## How far does leftover dimethylamine shift the ligand count from a half-cycle mass ratio?

**Question.** I deposit hafnia from tetrakis(dimethylamido)hafnium and water at 250 °C and weigh the film during the cycle. After each pulse I purge for 5 s and then read the mass. In steady cycling the gain after the metal pulse is $R=$ 1.30 times the net gain of the full cycle. For a precursor $\mathrm{ML}_n$ I use

$$x=\frac{M(\mathrm{ML}_n)-R\,M(\mathrm{MO}_{n/2})}{M(\mathrm{HL})}$$

to get the number of ligands lost per metal in the metal pulse, with $M$ the molar mass. This gives 1.80 of the four ligands. The formula supposes that all the dimethylamine formed has left the surface when I read the mass. Where does that enter, and what happens to $x$ if some amine is still there?

---

**Answer.** Your formula counts HL molecules that have *left the surface*. To count ligands that have been *exchanged*, add the growth of the adsorbed HL inventory between your two readings:

$$x=\frac{M(\mathrm{ML}_n)-R\,M(\mathrm{MO}_{n/2})}{M(\mathrm{HL})}+(a-b).$$

Here $a$ is the number of intact HL molecules on the surface at the reading after the metal pulse, and $b$ is the number at the reading just before that pulse. Both are counted per metal atom deposited in one cycle. For your ratio, a simple desorption model with the assumed parameters given below moves $x$ from 1.80 to 1.88.

### Where the assumption enters

Let $N$ metal atoms per unit area be deposited in each cycle. I keep these premises:

- Each metal arrives as $\mathrm{ML}_n$ and stays in the film.
- HL is the sole product that leaves the surface, and water is taken up in the water pulse alone.
- The cycle is steady: it ends with the same surface it started with, on top of a film thicker by $N$ units of $\mathrm{MO}_{n/2}$ per area.

**The full cycle.** Per metal, the surface takes up one $\mathrm{ML}_n$ and $n/2$ water molecules, and it releases $n$ HL. The net gain $G$ per area is therefore

$$\frac{G}{N}=M(\mathrm{ML}_n)+\frac n2 M(\mathrm{H_2O})-n\,M(\mathrm{HL})=M(\mathrm{MO}_{n/2}).$$

Adsorbed HL does not disturb this line. In a steady cycle the inventory returns to its starting value, so $n$ HL leave per metal even if some of them leave late.

**The metal half-cycle.** Let $y$ be the number of HL molecules per metal that leave between the reading before the metal pulse and the reading after it. The gain $m_1$ per area is

$$\frac{m_1}{N}=M(\mathrm{ML}_n)-y\,M(\mathrm{HL}).$$

Dividing by the full-cycle gain gives $R=m_1/G$, and solving for $y$ gives

$$y=\frac{M(\mathrm{ML}_n)-R\,M(\mathrm{MO}_{n/2})}{M(\mathrm{HL})}.$$

The right-hand side is your formula. The assumption enters in the next step, where $y$ is renamed $x$. That step needs as many departures as exchanges.

### The correction

Now drop the assumption. Each exchange turns one ligand and one surface hydrogen into one HL molecule, which may stay adsorbed for a while. Between the two readings the inventory starts at $b$, gains $x$, loses $y$ and ends at $a$:

$$b+x-y=a\qquad\Longrightarrow\qquad x=y+(a-b).$$

The balance is linear, so this first correction is also the complete one under the premises above. It has three consequences:

1. Each additional HL molecule held at the second reading hides one whole exchanged ligand.
2. The sign depends on both readings. If the surface holds more HL before the metal pulse than after it, your formula gives too large an $x$.
3. If both readings carry the same inventory, the correction vanishes, even though the surface is not free of HL.

The first point can also be seen by counting atoms. A metal that keeps its ligand next to an unreacted OH group contains the same atoms as a metal bound to that oxygen with HL adsorbed beside it. The two arrangements have the same mass, so a mass ratio cannot tell them apart.

### How much HL is left after the purge

To put a size on $a-b$, let adsorbed HL desorb in a first-order step with a single energy $E$. There is no readsorption, and the exchange stops when the metal pulse ends. During a purge the inventory $a(t)$ then obeys

$$\frac{da}{dt}=-k\,a,\qquad k=\nu\,e^{-E/k_BT},$$

where $\nu$ is the attempt frequency. Let $a_0$ be the inventory at the end of the metal pulse and $b_0$ the inventory at the end of the water pulse. If both purges last for a time $\tau$ before the mass is read, then

$$a-b=(a_0-b_0)\,e^{-k\tau}.$$

### Numbers for your cycle

Ratios of molar masses equal ratios of masses per formula unit, so I use the latter in atomic mass units:

| Species | Mass (u) |
|---|---|
| $\mathrm{Hf(N(CH_3)_2)_4}$ | 354.79 |
| $\mathrm{HfO_2}$ | 210.48 |
| $\mathrm{HN(CH_3)_2}$ | 45.09 |

With $R=$ 1.30 these give $y=$ 1.80.

The desorption parameters are assumed, so the resulting correction belongs to the model and is not a measured property of dimethylamine on hafnia:

- desorption energy $E=$ 1.4 eV
- attempt frequency $\nu=$ 10¹³ s⁻¹
- inventory after the metal pulse $a_0=$ 0.5 per Hf
- inventory after the water pulse $b_0=$ 0.1 per Hf

At 250 °C the rate constant is $k=$ 0.326 s⁻¹, which corresponds to a mean residence time $1/k$ of 3.07 s. After 5 s of purging, a fraction 0.196 of each inventory remains. This leaves $a=$ 0.0980 and $b=$ 0.0196, so that

$$a-b=\;$$ 0.0784, and $x=$ 1.88.

The correction is 4.2 % of the corrected ligand count. Expressed as a mass ratio, it is a shift of

$$\Delta R=(a-b)\,\frac{M(\mathrm{HL})}{M(\mathrm{MO}_{n/2})}.$$

This equals 0.0168. With both inventories fully desorbed, the same exchange chemistry would give $R=$ 1.28 instead of 1.30.

### The desorption energy decides

The energy sits in an exponential inside another exponential. Here is the same calculation for several assumed energies, spaced by 0.1 eV, with $\nu$, $a_0$, $b_0$, $\tau$ and $R$ held fixed. The last column is the rate $k\,a_0e^{-k\tau}$ at which HL is still leaving when you read the mass after the metal pulse.

| $E$ (eV) | fraction left | $a-b$ | $x$ | HL leaving per Hf (s⁻¹) |
|---|---|---|---|---|
| 1.3 | 3.13 × 10⁻⁷ | 1.25 × 10⁻⁷ | 1.80 | 4.69 × 10⁻⁷ |
| 1.4 | 0.196 | 0.0784 | 1.88 | 0.0319 |
| 1.5 | 0.838 | 0.335 | 2.14 | 0.0148 |
| 1.6 | 0.981 | 0.392 | 2.19 | 0.00189 |

You can locate the switch from "gone" to "still there" directly. Setting the remaining fraction $e^{-k\tau}$ equal to $f$ and solving for the energy gives

$$E_f=k_BT\,\ln\!\frac{\nu\tau}{\ln(1/f)}.$$

The energy interval over which the remaining fraction rises from 1/10 to 9/10 is therefore

$$E_{9/10}-E_{1/10}=k_BT\,\ln\!\frac{\ln 10}{\ln(10/9)}.$$

At your temperature this is 0.139 eV. Neither $\nu$ nor $\tau$ affects the width; they set its position. A purge ten times longer moves the whole interval up by $k_BT\ln 10$, which is 0.104 eV.

### Can you read the correction from your own mass trace?

Yes, if all the adsorbed amine desorbs with one first-order rate constant, at a measurable rate during the purge, and nothing else makes the mass reading drift. Take three equally spaced readings $g_1,g_2,g_3$ of the mass per area during the purge after the metal pulse. Let the last one be the reading you use for $R$, and let the spacing be $\Delta$. Define the drops

$$d_1=g_1-g_2,\qquad d_2=g_2-g_3.$$

For first-order desorption $d_2/d_1=e^{-k\Delta}$. The drops still to come after $g_3$ form a geometric series with this ratio:

$$d_2\left(\frac{d_2}{d_1}+\frac{d_2^2}{d_1^2}+\dots\right)=\frac{d_2^2}{d_1-d_2}.$$

That sum is the mass of the HL still adsorbed, $N\,a\,M(\mathrm{HL})$. Dividing by $G=N\,M(\mathrm{MO}_{n/2})$ removes the unknown $N$:

$$a=\frac{M(\mathrm{MO}_{n/2})}{M(\mathrm{HL})}\;\frac{d_2^2}{(d_1-d_2)\,G}.$$

In the model with $E=$ 1.4 eV and readings 1 s apart, the drops are $d_1/G=$ 0.0112 and $d_2/G=$ 0.00809. The formula returns $a=$ 0.0980, the inventory found above. Apply it to the purge after the water pulse as well, with its last reading taken just before the next metal pulse, and you get $b$.

**A flat trace does not prove that the surface is clean.** The rate of HL loss at the reading is $k\,a_0e^{-k\tau}$. Its derivative with respect to $k$ is $a_0(1-k\tau)e^{-k\tau}$, so the loss is fastest for $k=1/\tau$, or

$$E^*=k_BT\ln(\nu\tau).$$

This is 1.42 eV here. The rate falls off on both sides of $E^*$, for opposite reasons: weakly bound HL has already gone, while strongly bound HL is hardly moving. In the table, the first and last rows both have less than a tenth of the drift of the second row. Yet the first row has the smallest correction and the last row the largest.

The plot below shows the correction as a fraction of $a_0-b_0$, together with the rate of HL loss at the reading relative to its maximum, for 250 °C, $\tau=$ 5 s and $\nu=$ 10¹³ s⁻¹. The loss rate is close to zero at both ends of the energy range, but the correction has vanished at the low end and is almost at its full value at the high end.

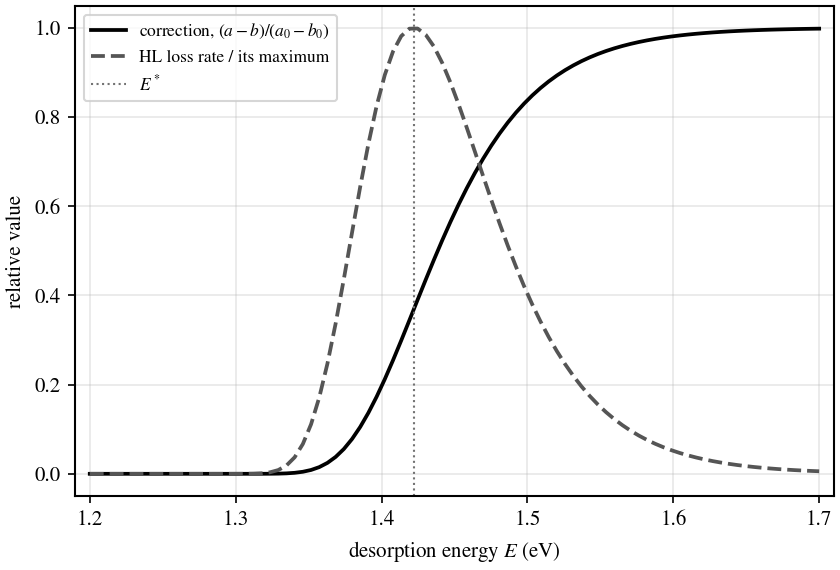

So use the trace this way:

- **It drifts and the drops shrink geometrically:** if all the adsorbed HL shares this one rate constant, extract $a$ and $b$, and add $a-b$ to your ligand count.
- **It is flat:** the mass data leave $a-b$ open. Report 1.80 as the number of amine molecules *released* per Hf before the reading. Calling it the number of ligands *exchanged* needs separate evidence that $a=b$.